# Can a Cl/Br mixture etch polysilicon faster than either halogen alone if they just compete for sites?

**Question.** I am modelling polysilicon in a Cl₂/HBr plasma at an ion energy of 50 eV. Cl and Br atoms stick to empty surface sites, and ions remove silicon from the covered ones. I keep the ion flux fixed and sweep the gas from pure HBr to pure Cl₂, so that the Br flux falls linearly while the Cl flux rises linearly. I expected a maximum somewhere in between, because Br could fill sites that Cl leaves empty. My code never finds one. Is that a bug, or can this model not have a maximum? What is the smallest version that settles it?

---

**Answer.** It is not a bug. Under your premises, and with surface coefficients that do not depend on the mixture, the yield of any mixture is a weighted mean of the two pure-gas yields, so it cannot exceed the larger one. One surface site with three states is enough to prove it.

## The three-state site

The site is empty (0), holds Cl (1) or holds Br (2), with probabilities $\theta_0+\theta_1+\theta_2=1$. The conventions are:

- $\Gamma_i$ is the flux of halogen atoms $i$, and $s_i$ is their sticking probability on an empty site.
- $\Gamma_{\rm ion}$ is the ion flux. Its size, composition and energy are fixed.
- $Y_i$ is the number of Si atoms removed per ion from a surface fully covered by $i$.
- $x_i$ is the number of halogen atoms that leave with each Si atom.

The premises are that ion-assisted removal is linear in coverage, that the site density $\sigma$ is constant, that $s_i$, $x_i$ and $Y_i$ change neither with coverage nor along the sweep, and that there is no other gain or loss of halogen. Hydrogen is left out for now. Then

$$\sigma\frac{d\theta_i}{dt}=s_i\Gamma_i\theta_0-x_iY_i\Gamma_{\rm ion}\theta_i ,\qquad i=1,2 .$$

In steady state each right-hand side vanishes, which gives

$$\theta_i=a_i\theta_0,\qquad a_i=\frac{s_i\Gamma_i}{x_iY_i\Gamma_{\rm ion}},\qquad \theta_0=\frac{1}{1+a_1+a_2}.$$

The yield, in Si atoms per ion, is therefore

$$Y=Y_1\theta_1+Y_2\theta_2=\frac{Y_1a_1+Y_2a_2}{1+a_1+a_2}.$$

## Sweeping the mixture

Let $f$ be the Cl₂ fraction, and let $A_1$ and $A_2$ be the values of $a_1$ in pure Cl₂ and of $a_2$ in pure HBr. Linear blending means $a_1=fA_1$ and $a_2=(1-f)A_2$. The pure-gas yields are

$$P_i=\frac{Y_iA_i}{1+A_i}.$$

Now write the 1 in the denominator of $Y$ as $f+(1-f)$, and replace $Y_iA_i$ by $(1+A_i)P_i$:

$$Y(f)=\frac{f(1+A_1)P_1+(1-f)(1+A_2)P_2}{f(1+A_1)+(1-f)(1+A_2)} .$$

Both weights are non-negative, so $Y$ lies between $P_1$ and $P_2$. Differentiation gives the stronger statement

$$\frac{dY}{df}=\frac{(1+A_1)(1+A_2)\,(P_1-P_2)}{\left[1+fA_1+(1-f)A_2\right]^2}.$$

The sign of the slope does not depend on $f$. The yield rises throughout, falls throughout, or is constant when $P_1=P_2$. At fixed ion flux the etch rate is proportional to $Y$ and behaves in the same way.

This also answers the idea about filling empty sites. The sum $a_1+a_2$ is linear in $f$, so the empty fraction $\theta_0$ lies between its two pure-gas values. Br does fill sites, but the blend takes away Cl supply at the same time.

## Numbers

All values in this table are assumed parameters of a model film, with the yields standing for ions of 50 eV.

| Assumed parameter | Cl | Br |
|---|---|---|
| Pure-gas atom flux (cm⁻² s⁻¹) | 10¹⁷ | 10¹⁷ |
| $s_i$ | 0.4 | 0.3 |
| $x_i$ | 2.5 | 2 |
| $Y_i$ | 1.2 | 0.9 |

The assumed ion flux is 10¹⁶ cm⁻² s⁻¹, and the assumed Si atom density $n$ of the film is 5 × 10²² cm⁻³. These give $A_1=$ 1.33 and $A_2=$ 1.67. The etch rate is $v=Y\Gamma_{\rm ion}/n$.

| $f$ | $\theta_0$ | $\theta_1$ (Cl) | $\theta_2$ (Br) | $Y$ | $v$ (nm/s) |
|---|---|---|---|---|---|
| 0 | 0.375 | 0 | 0.625 | 0.562 | 1.12 |
| 1/4 | 0.387 | 0.129 | 0.484 | 0.590 | 1.18 |
| 1/2 | 0.400 | 0.267 | 0.333 | 0.620 | 1.24 |
| 3/4 | 0.414 | 0.414 | 0.172 | 0.652 | 1.30 |
| 1 | 0.429 | 0.571 | 0 | 0.686 | 1.37 |

The yield rises from row to row, and the largest value belongs to pure Cl₂. As a check on the weighted mean, take $f=1/2$. The weight of the pure-Cl₂ yield is $(1+A_1)/(2+A_1+A_2)=$ 0.467, and the mean is 0.620, in agreement with the table.

## Comparison with the general statement

Nothing above depends on having two halogens. Take gases $j$ with fractions $f_j\ge 0$, $\sum_j f_j=1$, and any number of adsorbed species $i$. Let species $i$ lose $\lambda_i$ atoms per ion at full coverage; for the halogens above, $\lambda_i=x_iY_i$. Let bare sites also sputter, with yield $Y_0$. With linear blending and constant coefficients,

$$a_i=\frac{s_i\Gamma_i}{\lambda_i\Gamma_{\rm ion}}=\sum_j f_jA_{ij},$$

where $A_{ij}$ is the value of $a_i$ in pure gas $j$. Define

$$N_j=Y_0+\sum_iY_iA_{ij},\qquad D_j=1+\sum_iA_{ij},\qquad P_j=\frac{N_j}{D_j}.$$

The same balance then gives

$$Y=\frac{\sum_jf_jN_j}{\sum_jf_jD_j}=\frac{\sum_jf_jD_jP_j}{\sum_jf_jD_j}.$$

This is again a weighted mean of pure-gas yields, so no mixture beats the best pure gas. The three-state site is the case $Y_0=0$ with one species per gas.

The general form also brings back the hydrogen from HBr. If H blocks sites, removes no silicon ($Y_{\rm H}=0$) and is cleared by ions ($\lambda_{\rm H}>0$), it adds a term to $D_{\rm HBr}$. That changes the pure-HBr yield, but the mixture curve stays monotonic.

## What a maximum would tell you

A rate maximum inside the mixture range means that at least one premise has failed. Dropping the fixed ion flux is already enough, as a second small model shows.

Give both halogens the same yield $Y_*$ and the same $x$. Define the halogen-limited removal flux $S=\sum_i s_i\Gamma_i/x_i$. Then $a_1+a_2=S/(Y_*\Gamma_{\rm ion})$, and the flux of removed Si is

$$J=\Gamma_{\rm ion}Y=\frac{S\,Y_*\Gamma_{\rm ion}}{S+Y_*\Gamma_{\rm ion}} .$$

Assume that Cl₂ brings more halogen and HBr brings more ions, both linearly: $S=S_0(1+f)$ and $Y_*\Gamma_{\rm ion}=S_0(2-f)$. The denominator is then $3S_0$, so

$$J=\frac{S_0}{3}(1+f)(2-f).$$

This is a parabola with its maximum $J=\tfrac34S_0$ at $f=1/2$, against $\tfrac23S_0$ for either pure gas. The yield per ion is $J/\Gamma_{\rm ion}=Y_*(1+f)/3$, which is still monotonic. The peak comes from the changing ion flux, not from site competition.

The removed Si flux $J/S_0$ peaks at $f=1/2$, while the yield per ion $Y/Y_*$ rises all the way to pure Cl₂. Both are plotted for this second model against the Cl₂ fraction $f$, with $S_0$ and $Y_*$ held fixed.

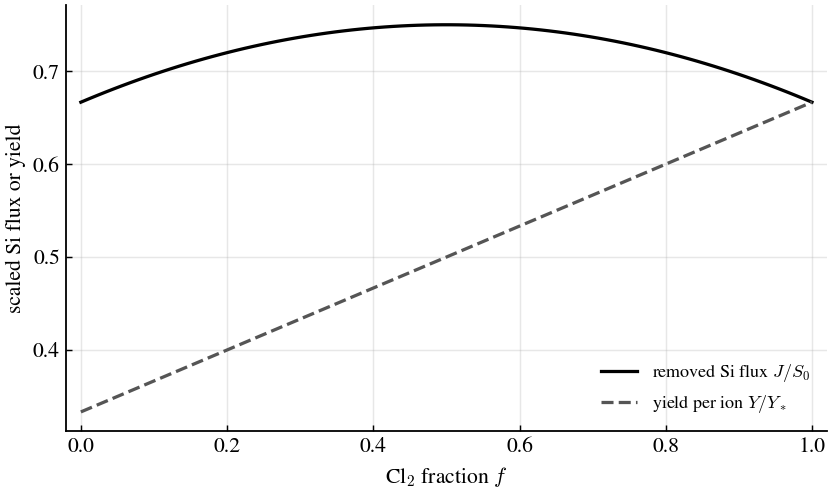

So if your code shows a peak, first check whether $\Gamma_{\rm ion}$ varies along the sweep and whether the atom fluxes are really linear in $f$. If both premises hold, check the remaining ones: $s_i$, $x_i$ and $Y_i$ constant along the sweep, which includes fixed ion energy and composition, removal linear in the coverages, and no other gain or loss of halogen.